# Adsorbate lost by an explicit coverage update in a shrinking via

## The problem

**Lecturer:** A level-set simulation follows the copper sidewall of a via as it closes. The wall starts as a circular cylinder of radius $R$ = 2000 nm and moves inward at an assumed constant speed $V$ = 5 nm/s. An adsorbate sits on it with an assumed uniform initial coverage $\theta_0$ = 0.05, the fraction of surface sites occupied. The time step is $\Delta t$ = 2 s, and the run stops at radius $r$ = 200 nm.

The adsorbate rides on the wall. None adsorbs, desorbs, is buried in the metal or crosses the ends of the segment considered. Spatial error is set to zero. In each step the code multiplies the coverage by $1+V\Delta t/r_n$, where $r_n$ is the radius at the start of the step, and moves the wall inward by $V\Delta t$.

Find:

1. the fraction of the adsorbate that the run loses, and its leading term for small $\Delta t$;
2. the final coverage, beside the value that conservation requires;
3. the largest time step for which the loss is at most 1 %;
4. a change to the update that removes the loss.

## The solution

**Student:** I object to the first question. You said that nothing desorbs and nothing is buried. How can anything be lost?

**Lecturer:** In the model nothing is. The loss belongs to the time stepping. Take a segment of wall of length $L$ with $\Gamma$ sites per unit area. The amount of adsorbate on it is

$$M = 2\pi r L\,\Gamma\,\theta .$$

With $L$ and $\Gamma$ fixed, conservation means that $r\theta$ is constant. Differentiate, using $dr/dt=-V$:

$$\frac{d\theta}{dt} = \frac{V}{r}\,\theta .$$

One forward Euler step of this equation gives the code's rule:

$$\theta_{n+1} = \theta_n\left(1+\frac{V\Delta t}{r_n}\right).$$

**Student:** So the rule comes straight from conservation. Why doesn't it conserve?

**Lecturer:** Because the rate of rise $V\theta/r$ grows during the step, while the rule holds it at its starting value. Write $h = V\Delta t$ for the distance moved per step. Here $h$ = 5 nm/s × 2 s = 10 nm. Look at the last step, from 210 nm to 200 nm. Conservation asks for the factor $r_n/r_{n+1}$, which is 1.0500. The code applies $1+h/r_n$, which is 1.0476. The coverage rises, but by too little.

**Student:** The level-set function is stepped by Euler too. Shouldn't the radius carry a similar error, which might cancel this one?

**Lecturer:** Check it. Let $\rho$ be the distance from the axis, and let $\phi=\rho-r$ be the signed distance to the wall, negative in the electrolyte. It obeys

$$\frac{\partial\phi}{\partial t}=V|\nabla\phi|,\qquad |\nabla\phi|=1 .$$

The right-hand side is the constant $V$, so one Euler step adds exactly $h$ to $\phi$. The zero of $\phi$ moves from $r_n$ to $r_n-h$, as it should. The curvature that the code reads at the wall is

$$\nabla^2\phi=\frac{1}{\rho}\frac{d}{d\rho}\left(\rho\,\frac{d\phi}{d\rho}\right)=\frac{1}{\rho}=\frac{1}{r_n}\quad\text{at }\rho=r_n .$$

Radius and curvature are both correct, so there is no radius error to cancel the coverage error.

### The loss in one step

**Lecturer:** Now multiply the radius ratio by the coverage ratio:

$$\frac{M_{n+1}}{M_n}=\left(1-\frac{h}{r_n}\right)\left(1+\frac{h}{r_n}\right)=1-\frac{h^2}{r_n^2}.$$

**Student:** That is second order in the time step. The first step loses a fraction 2.50 × 10⁻⁵. Can't I drop it?

**Lecturer:** You can't drop it without counting the steps. The last step loses 0.00227 of what is then present, and the number of steps is

$$N=\frac{R-r}{h},$$

which is 1800 nm / 10 nm = 180. Halve $h$ and each loss at a given radius falls to a quarter, but there are twice as many steps. One power of $h$ survives.

**Student:** Then show me the coefficient, not just the power.

**Lecturer:** The logarithm of the retained fraction is a sum over steps. Since $\ln(1-x)=-x+O(x^2)$,

$$\ln\frac{M_N}{M_0}=\sum_{n=0}^{N-1}\ln\left(1-\frac{h^2}{r_n^2}\right)=-h\sum_{n=0}^{N-1}\frac{h}{r_n^2}+O(h^3).$$

The radii $r_n=R-nh$ are spaced by $h$, so the last sum is a Riemann sum. As $h\to0$ with $R$ and $r>0$ fixed, it tends to

$$\int_r^R\frac{dr'}{r'^2}=\frac1r-\frac1R .$$

The lost fraction $f=1-M_N/M_0$ is therefore, to leading order,

$$f\simeq V\Delta t\left(\frac1r-\frac1R\right).$$

### The loss in the whole run

**Student:** Your time step isn't infinitesimal. I want the loss of this run, with its 180 steps.

**Lecturer:** Then keep the product. Because $r_n-h=r_{n+1}$ and $r_n+h=r_{n-1}$, with $r_{-1}=R+h$ as a definition,

$$\frac{M_N}{M_0}=\prod_{n=0}^{N-1}\frac{r_{n+1}}{r_n}\;\prod_{n=0}^{N-1}\frac{r_{n-1}}{r_n}.$$

In each product the intermediate radii cancel. The first leaves $r_N/r_0=r/R$. The second leaves $r_{-1}/r_{N-1}=(R+h)/(r+h)$. Hence

$$\frac{M_N}{M_0}=\frac{r\,(R+h)}{R\,(r+h)},$$

and subtracting from 1 gives

$$f=\frac{h\,(R-r)}{R\,(r+h)}=\frac{h\left(\dfrac1r-\dfrac1R\right)}{1+\dfrac hr}.$$

No small-step expansion was used here. The premises are constant $V$, a circular wall and a whole number of steps.

**Student:** Put the numbers in, with units.

**Lecturer:** The numerator is 10 nm × 1800 nm. The denominator is 2000 nm × 210 nm. The units cancel, and $f$ = 4.29 %.

The leading term is 10 nm × (1/(200 nm) − 1/(2000 nm)) = 4.50 %. It is larger than the loss of the run by the factor $1+h/r$ = 1.05.

**Student:** If I halve the time step, do I halve the loss?

**Lecturer:** Not quite, because $h$ also stands in the denominator. With $h$ = 5 nm the formula gives 2.20 %. The ratio of the two losses is 1.95, and it tends to 2 as $h\to0$.

### The final coverage

**Student:** Total adsorbate is bookkeeping. My simulation uses the coverage. How wrong is that?

**Lecturer:** By the same fraction, because the radius has no error. Conservation requires

$$\theta_{\rm cons}=\theta_0\frac Rr,$$

which is 0.05 × 2000 nm / 200 nm = 0.500. The code's factors multiply to the second product above, so

$$\theta_N=\theta_0\,\frac{R+h}{r+h},$$

which is 0.05 × 2010 nm / 210 nm = 0.479. The relative shortfall is $1-\theta_N/\theta_{\rm cons}=f$.

**Student:** Does the error build up evenly as the wall moves?

**Lecturer:** Apply the same formulas at two earlier radii, each reached after a whole number of steps:

| Radius (nm) | Steps taken | Coverage by conservation | Coverage in the code | Adsorbate lost (%) |
|---|---|---|---|---|
| 1000 | 100 | 0.100 | 0.0995 | 0.495 |
| 500 | 150 | 0.200 | 0.197 | 1.47 |
| 200 | 180 | 0.500 | 0.479 | 4.29 |

More than half of the loss arises after the radius has passed 500 nm. The loss per step goes as $1/r_n^2$, so the late steps weigh most.

### The largest time step

**Student:** Then tell me what time step keeps the loss to 1 %.

**Lecturer:** First check that a smaller step helps at every size:

$$\frac{df}{dh}=\frac{(R-r)\,r}{R\,(r+h)^2}>0 .$$

The loss rises with $h$, so the largest allowed step has $f$ equal to the tolerance $f_*$. Multiply out $f_*R(r+h_*)=h_*(R-r)$ and collect $h_*$:

$$h_*=\frac{f_*R\,r}{R-r-f_*R}.$$

With $f_*R$ = 20 nm, this is 20 nm × 200 nm / (1800 nm − 20 nm) = 2.25 nm. Divide by the speed:

$$\Delta t_*=\frac{h_*}{V},$$

which is 2.25 nm / (5 nm/s) = 0.449 s.

**Student:** You required a whole number of steps. Does that still hold?

**Lecturer:** It does. The count $(R-r)/h_*$ comes to 801, a whole number, so the run lands on the final radius.

The leading term pulls away above the full loss as the time step grows, when both are plotted against $\Delta t$ for $R$ = 2000 nm, $r$ = 200 nm and $V$ = 5 nm/s. The full loss crosses the tolerance of 1 % at $\Delta t_*$ = 0.449 s. The curves are drawn continuously, but they describe a run only where the number of steps is whole.

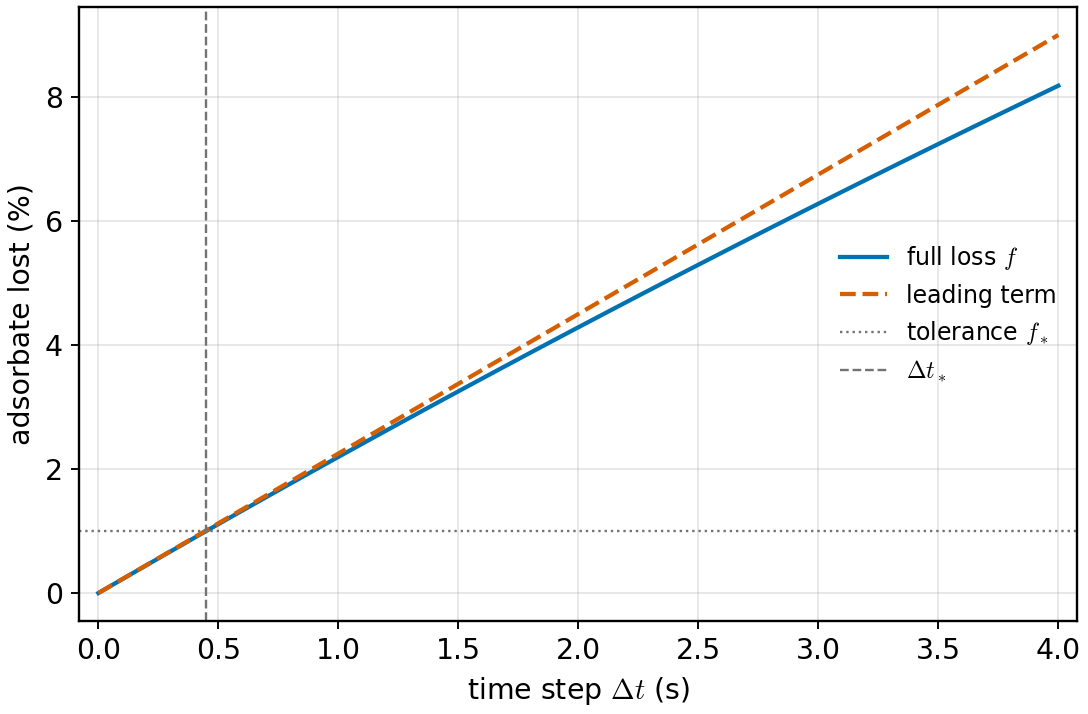

### An update without the loss

**Student:** That is many more steps just to repair a product of two brackets. Can't I repair the bracket?

**Lecturer:** Yes. Move the wall first, read the curvature on the new wall, and then update the coverage:

$$\theta_{n+1}=\theta_n\left(1+\frac{h}{r_{n+1}}\right).$$

Since $r_{n+1}+h=r_n$, the bracket equals $r_n/r_{n+1}$. That is the factor conservation asks for, so

$$\frac{M_{n+1}}{M_n}=\frac{r_{n+1}}{r_n}\,\frac{r_n}{r_{n+1}}=1 .$$

**Student:** For any time step? That sounds too good.

**Lecturer:** For any step with $h<r_n$, so that the new radius is positive, under the premises we stated. The original 2 s step then gives the final coverage 0.500 and loses no adsorbate.

**Student:** So the answers are a loss of 4.29 % with a leading term of 4.50 %, a coverage of 0.479 in place of 0.500, a largest time step of 0.449 s, and the curvature taken from the new wall.

**Lecturer:** Yes, and the formula behind the first three is

$$f=\frac{V\Delta t\left(\dfrac1r-\dfrac1R\right)}{1+\dfrac{V\Delta t}{r}} .$$